\section{Four noise parameters of a SiGe HBT from source-pull data at 24 GHz}

The noise factor of a linear two-port depends on the source admittance through four real numbers. Six noise figures of a model SiGe HBT at 24 GHz, made for this exercise, suffice to infer them, to test the fit and to follow the errors of the data into each parameter.

\subsection{From chain noise sources to the noise factor}

Phasors vary as $e^{j\omega t}$, so an inductor has negative susceptance. Port current $I_1$ enters the two-port and $I_2$ leaves it. The internal noise is moved to the input as a series voltage $v$ and a shunt current $i$:
\begin{equation}
V_1=AV_2+BI_2+v,\qquad I_1=CV_2+DI_2+i .
\label{chain}
\end{equation}
The source has admittance $Y_s=G_s+jB_s$ with $G_s>0$ and a noise current $i_s$, so $I_1=i_s-Y_sV_1$. With a load $Y_L$ at the output, $I_2=Y_LV_2$, and elimination of $V_1$ and $I_1$ gives
\begin{equation}
V_2=\frac{i_s-(i+Y_sv)}{C+DY_L+Y_s(A+BY_L)} .
\label{output}
\end{equation}
The denominator is common to all noise contributions and cancels in their ratio. The load's own noise is not counted.

The source is at the reference temperature $T_0=290$ K, and its noise is uncorrelated with $v$ and $i$. Per hertz of bandwidth, $\langle|i_s|^2\rangle=4k_BT_0G_s$. The noise factor is the total output noise power divided by the part due to the source:
\begin{equation}
F=1+\frac{\langle|i+Y_sv|^2\rangle}{4k_BT_0G_s} .
\end{equation}

For $\langle|v|^2\rangle>0$, define the correlation admittance $Y_c=G_c+jB_c=\langle iv^*\rangle/\langle|v|^2\rangle$. Then $i=i_u+Y_cv$, and $\langle i_uv^*\rangle=0$ follows from the definition. The two remaining strengths are written as a resistance and a conductance:
\begin{equation}
\langle|v|^2\rangle=4k_BT_0R_n,\qquad
\langle|i_u|^2\rangle=4k_BT_0G_u .
\end{equation}
Since $i+Y_sv=i_u+(Y_s+Y_c)v$ and the cross term vanishes,
\begin{equation}
F=1+\frac{G_u+R_n\left[(G_s+G_c)^2+(B_s+B_c)^2\right]}{G_s} .
\label{physical}
\end{equation}

The susceptance enters through one square, which is zero at $B_{opt}=-B_c$. For the conductance, set
\begin{equation}
G_{opt}=\sqrt{\frac{G_u}{R_n}+G_c^2} .
\end{equation}
The terms of (\ref{physical}) that contain neither $B_s$ nor $B_c$ become $1+2R_nG_c+R_n(G_s^2+G_{opt}^2)/G_s$. Writing $G_s^2+G_{opt}^2=(G_s-G_{opt})^2+2G_sG_{opt}$ gives
\begin{equation}
F=F_{min}+\frac{R_n}{G_s}|Y_s-Y_{opt}|^2,\qquad
F_{min}=1+2R_n(G_c+G_{opt}) .
\label{four}
\end{equation}
For $G_{opt}>0$ the minimum is reached at $Y_s=Y_{opt}$. The premises are linearity, a source at $T_0$ with uncorrelated noise, and $R_n>0$.

\subsection{The data}

The table lists six source states and the noise figures $N=10\log_{10}F$, in decibels. These values are invented for the exercise and rounded to hundredths of a decibel.

\begin{center}
\begin{tabular}{cccc}
State & $G_s$ (mS) & $B_s$ (mS) & $N$ (dB)\\ \hline
1 & 20.0 & 0 & 2.30\\
2 & 3.0 & -6.0 & 2.76\\
3 & 12.0 & -28.0 & 3.73\\
4 & 12.0 & 16.0 & 3.98\\
5 & 50.0 & -8.0 & 3.46\\
6 & 10.0 & -10.0 & 1.91
\end{tabular}
\end{center}

Each reading has an independent normal error with standard deviation $\sigma_N=0.03$ dB, rounding included. In addition, all six readings may share one calibration offset, whose effect is worked out for $\Delta=0.10$ dB. The source admittances are taken as known, and the noise of the receiver behind the transistor as already removed. The task is to find $R_n$, $G_u$, $G_c$ and $B_c$, and from them $F_{min}$ and $Y_{opt}$.

\subsection{A linear fit}

Equation (\ref{physical}) is not linear in the physical parameters, but it is linear in four combinations of them. Take $Y_0=20$ mS as the unit of admittance and write $g=G_s/Y_0$, $b=B_s/Y_0$. Expanding the squares gives
\begin{equation}
F-1=\theta_1+\theta_2\frac{g^2+b^2}{g}+\frac{\theta_3}{g}+\theta_4\frac{b}{g},
\label{linear}
\end{equation}
with
\begin{equation}
\theta_1=2R_nG_c,\quad \theta_2=R_nY_0,\quad
\theta_3=\frac{G_u+R_n|Y_c|^2}{Y_0},\quad \theta_4=2R_nB_c .
\end{equation}
Collect the four factors in the row $x=(1,\,(g^2+b^2)/g,\,1/g,\,b/g)$, so that $F=1+x\theta$.

A small error $\delta N$ in decibels is a relative error of the noise factor,
\begin{equation}
\varepsilon=\frac{\delta F}{F}=\frac{\ln 10}{10}\,\delta N,\qquad
s=\frac{\ln 10}{10}\,\sigma_N=0.00691 .
\end{equation}
All states therefore have the same relative error $s$, and each residual is divided by its measured $F_k$. The fit minimises
\begin{equation}
S(\theta)=\sum_{k=1}^{6}\left(\frac{F_k-1-x_k\theta}{F_k}\right)^2 .
\label{cost}
\end{equation}
Let $M$ be the matrix with rows $x_k/F_k$, and $z$ the column with entries $(F_k-1)/F_k$. Setting the gradient of $S$ to zero yields
\begin{equation}
\theta=KM^{T}z,\qquad K=(M^{T}M)^{-1} .
\label{solution}
\end{equation}
The inverse exists for these source states, because the determinant of $M^TM$ is 12.2. The data give
\begin{equation}
\theta_1=0.0962,\quad \theta_2=0.438,\quad \theta_3=0.160,\quad \theta_4=0.301 .
\end{equation}

\subsection{Back to the physical parameters}

The definitions of the $\theta$'s are inverted one after the other:
\begin{equation}
R_n=\frac{\theta_2}{Y_0},\quad
G_c=\frac{Y_0\theta_1}{2\theta_2},\quad
B_c=\frac{Y_0\theta_4}{2\theta_2},\quad
G_u=Y_0\left(\theta_3-\frac{\theta_1^2+\theta_4^2}{4\theta_2}\right).
\end{equation}
Insertion in the expressions for the optimum gives
\begin{equation}
G_{opt}=\frac{Y_0}{2\theta_2}\sqrt{4\theta_2\theta_3-\theta_4^2},\qquad
F_{min}=1+\theta_1+\sqrt{4\theta_2\theta_3-\theta_4^2} .
\label{fmin}
\end{equation}
The fitted $R_n$ and $G_u$ are positive, as mean squares must be. The results are $R_n=21.9$ $\Omega$, $G_u=2.06$ mS and $Y_c=(2.20)+j(6.88)$ mS. The minimum noise factor is 1.53, or 1.85 dB, at $Y_{opt}=(9.95)+j(-6.88)$ mS.

In a bandwidth of one hertz the chain voltage $v$ has an rms value of 0.592 nV, and the uncorrelated current $i_u$ one of 5.75 pA. The optimum susceptance is negative. A conductance $G_{opt}$ in parallel with an inductance $1/(\omega|B_{opt}|)=0.964$ nH therefore presents $Y_{opt}$ at 24 GHz.

\subsection{Does the model fit?}

Six readings and four parameters leave two degrees of freedom. If the model holds, the residual column $z-M\theta$ is, to first order, the projection of the errors $\varepsilon_k$ onto the two-dimensional space orthogonal to the columns of $M$. Hence $\chi^2=S/s^2$ is the sum of the squares of two independent standard normal variables. Their distance $r$ from the origin has density $re^{-r^2/2}$, so
\begin{equation}
P(\text{larger }\chi^2)=\int_{\chi}^{\infty}re^{-r^2/2}\,dr=e^{-\chi^2/2} .
\end{equation}
Here $\chi^2=1.60$ and $P=0.45$. At a rejection level of one in twenty, the data do not contradict the four-parameter formula.

The noise factors from the six readings are compared with the fit (\ref{four}) by plotting both against $|Y_s-Y_{opt}|^2/G_s$, with $F_{min}=1.53$, $R_n=21.9$ $\Omega$ and $Y_{opt}=(9.95)+j(-6.88)$ mS held at their fitted values. In this variable the formula is a straight line with intercept $F_{min}$ and slope $R_n$, and all six readings lie close to it.

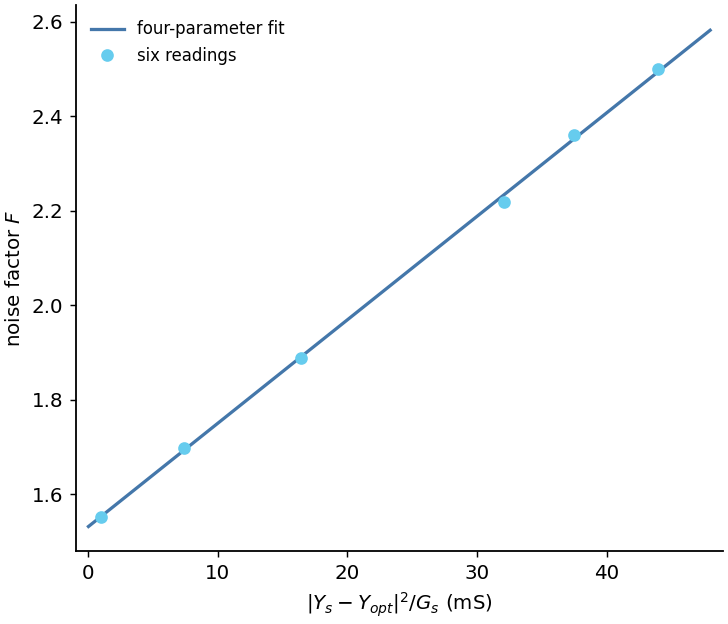

\subsection{How independent errors carry through}

A change of the data alters both the numerators and the divisors $F_k$ in (\ref{cost}). The change of a divisor multiplies a residual that is itself of first order in the errors, so its effect is of second order. To first order the divisors can be held fixed, and
\begin{equation}
\delta\theta=KM^T\varepsilon,\qquad
\langle\delta\theta\,\delta\theta^T\rangle=s^2KM^TMK=s^2K .
\label{cov}
\end{equation}
For a derived quantity $Q(\theta)$ with gradient row $h$, the standard error is
\begin{equation}
\sigma_Q=s\sqrt{hKh^T} .
\label{sigma}
\end{equation}

Lower-case $g$ and $b$ with an index denote admittances divided by $Y_0$. Differentiation gives
\begin{eqnarray}
h(R_n)&=&(0,1,0,0)/Y_0,\nonumber\\
h(G_c)&=&\frac{Y_0}{2\theta_2}(1,\,-2g_c,\,0,\,0),\nonumber\\
h(B_c)&=&\frac{Y_0}{2\theta_2}(0,\,-2b_c,\,0,\,1),\\
h(G_u)&=&Y_0(-g_c,\;g_c^2+b_c^2,\;1,\;-b_c),\nonumber\\
h(G_{opt})&=&\frac{Y_0}{2\theta_2g_{opt}}(0,\;b_{opt}^2-g_{opt}^2,\;1,\;b_{opt}).\nonumber
\end{eqnarray}
The error of $B_{opt}$ equals that of $B_c$.

The gradient of $F_{min}$ needs no separate differentiation. $F_{min}$ is the value of $1+x\theta$ at the best source, and there the derivatives with respect to $g$ and $b$ vanish. A shift of the optimum thus contributes nothing to first order, and
\begin{equation}
h(F_{min})=x_{opt}=\left(1,\;\frac{g_{opt}^2+b_{opt}^2}{g_{opt}},\;\frac{1}{g_{opt}},\;\frac{b_{opt}}{g_{opt}}\right).
\end{equation}

The covariances matter. Treating the errors of $R_n$, $G_c$ and $G_{opt}$ in $F_{min}=1+2R_n(G_c+G_{opt})$ as independent would give a standard error of 0.021. The value from (\ref{sigma}) is 0.0085, less than half of that.

\subsection{Which reading matters}

Equation (\ref{cov}) also gives the influence of each reading. In decibels, $\delta N_{min}=\sum_ka_k\,\delta N_k$, where $a=x_{opt}KM^T/F_{min}$. Likewise $\delta G_c=\sum_kc_k\,\delta N_k$, where $c=(\ln10/10)\,h(G_c)KM^T$.

\begin{center}
\begin{tabular}{ccc}
State & $a_k$ & $c_k$ (mS/dB)\\ \hline
1 & 0.49 & 7.86\\
2 & 0.11 & -3.01\\
3 & -0.12 & -4.48\\
4 & -0.11 & -3.49\\
5 & 0.03 & -0.63\\
6 & 0.60 & 9.02
\end{tabular}
\end{center}

States 1 and 6 together supply 94\% of the variance of $N_{min}$. Repeating these two readings is thus the direct way to reduce its independent error. Apart from rounding in the table, the $a_k$ add up to one: an error common to all readings passes undiminished into $N_{min}$.

\subsection{How a common offset carries through}

The effect of a shared offset can be found without linearisation. Let every $F_k$ be multiplied by $\lambda=10^{\Delta/10}$. Choose new parameters $\theta'$ such that $1+x\theta'=\lambda(1+x\theta)$ for every source:
\begin{equation}
\theta_1'=\lambda(1+\theta_1)-1,\qquad \theta_m'=\lambda\theta_m\quad(m=2,3,4).
\end{equation}
Each residual in (\ref{cost}) then keeps its value, because numerator and divisor both carry the factor $\lambda$. The old minimum is mapped onto the new one, and the quality of the fit is unchanged. The value of $\chi^2$ therefore cannot reveal the offset. The physical parameters become
\begin{equation}
F_{min}'=\lambda F_{min},\quad R_n'=\lambda R_n,\quad
Y_{opt}'=Y_{opt},\quad
G_c'=G_c+\frac{\lambda-1}{2\lambda R_n} .
\label{offset}
\end{equation}
$B_c$ stays fixed, and $G_u'=\lambda R_n(G_{opt}^2-G_c'^2)$.

The optimum source is thus immune to the offset, while the correlation conductance is exposed to it. The relative change of $G_c$ is $1/(\lambda\theta_1)=10.2$ times that of $F_{min}$. The reason is that $G_c$ is obtained from $\theta_1$, the small part of a constant term $1+\theta_1$ that scales as a whole.

\subsection{Results with both kinds of error}

The third column gives the standard error from independent reading errors, the fourth the shift caused by an offset of $+0.10$ dB.

\begin{center}
\begin{tabular}{lccc}
Quantity & Value & Standard error & Offset shift\\ \hline
$N_{min}$ (dB) & 1.85 & 0.024 & 0.10\\
$R_n$ ($\Omega$) & 21.9 & 0.36 & 0.51\\
$G_u$ (mS) & 2.06 & 0.10 & −0.0092\\
$G_c$ (mS) & 2.20 & 0.41 & 0.52\\
$B_c$ (mS) & 6.88 & 0.14 & 0\\
$G_{opt}$ (mS) & 9.95 & 0.12 & 0\\
$B_{opt}$ (mS) & −6.88 & 0.14 & 0
\end{tabular}
\end{center}

For $N_{min}$ and $G_c$ the offset shift exceeds the standard error. More readings with the same calibration would reduce the third column but leave the shifts of (\ref{offset}) in place.

\subsection{Using the parameters for another source}

Suppose that a matching network presents $G_s=14$ mS and $B_s=-12$ mS, a state absent from the data. Equation (\ref{four}) predicts a noise figure of 2.04 dB. Since $F=1+x\theta$, the gradient of the prediction is the row $x$ of the new state, and (\ref{sigma}) gives a standard error of 0.022 dB. A common offset adds its full 0.10 dB, because $F$ is multiplied by $\lambda$ at every source admittance. The excess over the minimum, $N-N_{min}=0.18$ dB, is free of the offset, since $\lambda$ cancels in the ratio $F/F_{min}$.